Dear colleague,

Two tip deflections are enough to find both the undercut and the stiffness of your electron-beam PMMA lines, provided the two lines differ in top width and share the same undercut. Below are a worked example and its error budget.

**The data**

These values are made for the exercise and rounded as readings would be. Both lines have height $H=$ 400 nm and carry the same net lateral pressure $p=$ 150 kPa.

| Line | Top width $a$ (nm) | Tip deflection $\delta$ (nm) |
|---|---|---|
| 1 | 60 | 21.1 |
| 2 | 80 | 6.8 |

Each deflection has an independent standard error of 0.1 nm. The pressure has a standard error of 3 kPa, common to both lines. Heights and top widths are taken as exact. The unknowns are the undercut per side $u$, which makes the foot width $b=a-2u$, and the plane-strain modulus $E'=E/(1-\nu^2)$, where $E$ is Young's modulus and $\nu$ Poisson's ratio.

**The deflection**

I treat each line as a long, linearly elastic plate, clamped at the foot and free at the top, with a symmetric linear taper. Slopes are small, shear deformation is left out, and $p$ is a uniform horizontal force per unit of vertical area.

At a distance $s$ below the top, the moment per unit length of line is $ps^2/2$, the width is $w=a+(b-a)s/H$ and the bending stiffness is $E'w^3/12$. The curvature there, acting over $ds$, moves the tip by $s$ times the rotation it produces. Hence

$$\delta=\int_0^H s\,\frac{ps^2/2}{E'w^3/12}\,ds=\frac{6pH^4}{E'}\,J,\qquad J=\int_0^1\frac{x^3\,dx}{[a+(b-a)x]^3}.$$

Taking $w$ as the variable turns the integrand into $(w-a)^3/w^3$. Expanding the cube and integrating term by term gives, for $b\neq a$,

$$J=\frac{1}{(b-a)^4}\left[b-a-3a\ln\frac ba+3a\left(1-\frac ab\right)-\frac a2\left(1-\frac{a^2}{b^2}\right)\right].$$

This holds for a footed profile ($b>a$) and an undercut one ($b<a$). For $b=a$ the integral gives $J=1/(4a^3)$.

**Finding the undercut**

Pressure, height and modulus cancel in the ratio:

$$\frac{\delta_1}{\delta_2}=\frac{J(a_1,a_1-2u)}{J(a_2,a_2-2u)}.$$

To see that this fixes $u$, define $s_i=\partial\ln J_i/\partial u$. Integration by parts gives

$$s_i=\frac1u\left(\frac{1}{b_i^3J_i}-4\right).$$

Now write $J=a^{-3}j(t)$ with $t=u/a$ and $j(t)=\int_0^1x^3(1-2tx)^{-3}dx$. The logarithm of this integrand is convex in $t$ for each $x$, and by Hölder's inequality $\ln j$ is convex too. So $s=a^{-1}\,d\ln j/dt$ is positive and, at equal $u>0$, larger for the narrower line: $s_1>s_2$. The ratio therefore rises steadily with $u$, from $(a_2/a_1)^3=$ 2.37 at $u=0$ to infinity as $u\to a_1/2$.

The measured ratio is 3.10, above the starting value, so there is one undercut solution:

$$u=9.8\ \text{nm}.$$

The foot of line 1 is then 40.4 nm wide. Either deflection now gives

$$E'=\frac{6pH^4J_1}{\delta_1}=3.23\ \text{GPa}.$$

With an assumed $\nu=$ 0.35, Young's modulus is 2.84 GPa. Had you taken the lines as rectangular, $E'=3pH^4/(2a^3\delta)$ would have given 1.26 GPa from line 1 and 1.65 GPa from line 2: two conflicting values, both too low for this model.

Finding one undercut and one modulus for both lines means requiring $6pH^4J_1/\delta_1=6pH^4J_2/\delta_2$, and the plot shows these two inferred moduli against a trial $u$, with $H=$ 400 nm, $p=$ 150 kPa and the top widths and deflections of the table held fixed. The curves start at $u=0$ from the two conflicting rectangular values and cross at $u=$ 9.8 nm and $E'=$ 3.23 GPa.

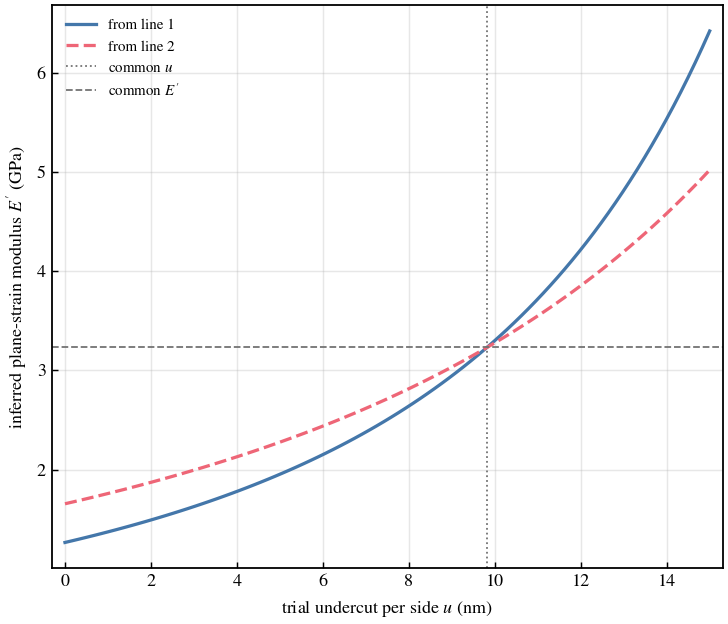

**How the errors carry through**

To first order, each line obeys

$$d\ln\delta_i=d\ln p+s_i\,du-d\ln E'.$$

Subtracting the two equations gives $du$, and putting it back gives $d\ln E'$:

$$du=\frac{d\ln\delta_1-d\ln\delta_2}{s_1-s_2},\qquad d\ln E'=d\ln p+\frac{s_2\,d\ln\delta_1-s_1\,d\ln\delta_2}{s_1-s_2}.$$

With relative standard errors $\varepsilon_i=\sigma_\delta/\delta_i$ and $\varepsilon_p=\sigma_p/p$, independence gives

$$\sigma_u=\frac{\sqrt{\varepsilon_1^2+\varepsilon_2^2}}{s_1-s_2},\qquad \frac{\sigma_{E'}}{E'}=\sqrt{\varepsilon_p^2+\frac{s_2^2\varepsilon_1^2+s_1^2\varepsilon_2^2}{(s_1-s_2)^2}}.$$

Here $s_1=$ 0.116 nm$^{-1}$ and $s_2=$ 0.0780 nm$^{-1}$. The results are

$$u=9.8\pm0.4\ \text{nm},\qquad E'=3.23\pm0.16\ \text{GPa}.$$

The pressure error leaves $u$ untouched. A reading of $\delta_2$ that is too low raises $u$ and $E'$ together, so their errors are not independent.

The wider line contributes more to both uncertainties, because it has the larger relative error and, in $E'$, also the larger coefficient. Spend your extra time there: averaging four independent readings of $\delta_2$ halves $\varepsilon_2$ and brings $\sigma_u$ from 0.41 nm down to 0.23 nm.

With best wishes,

Your theorist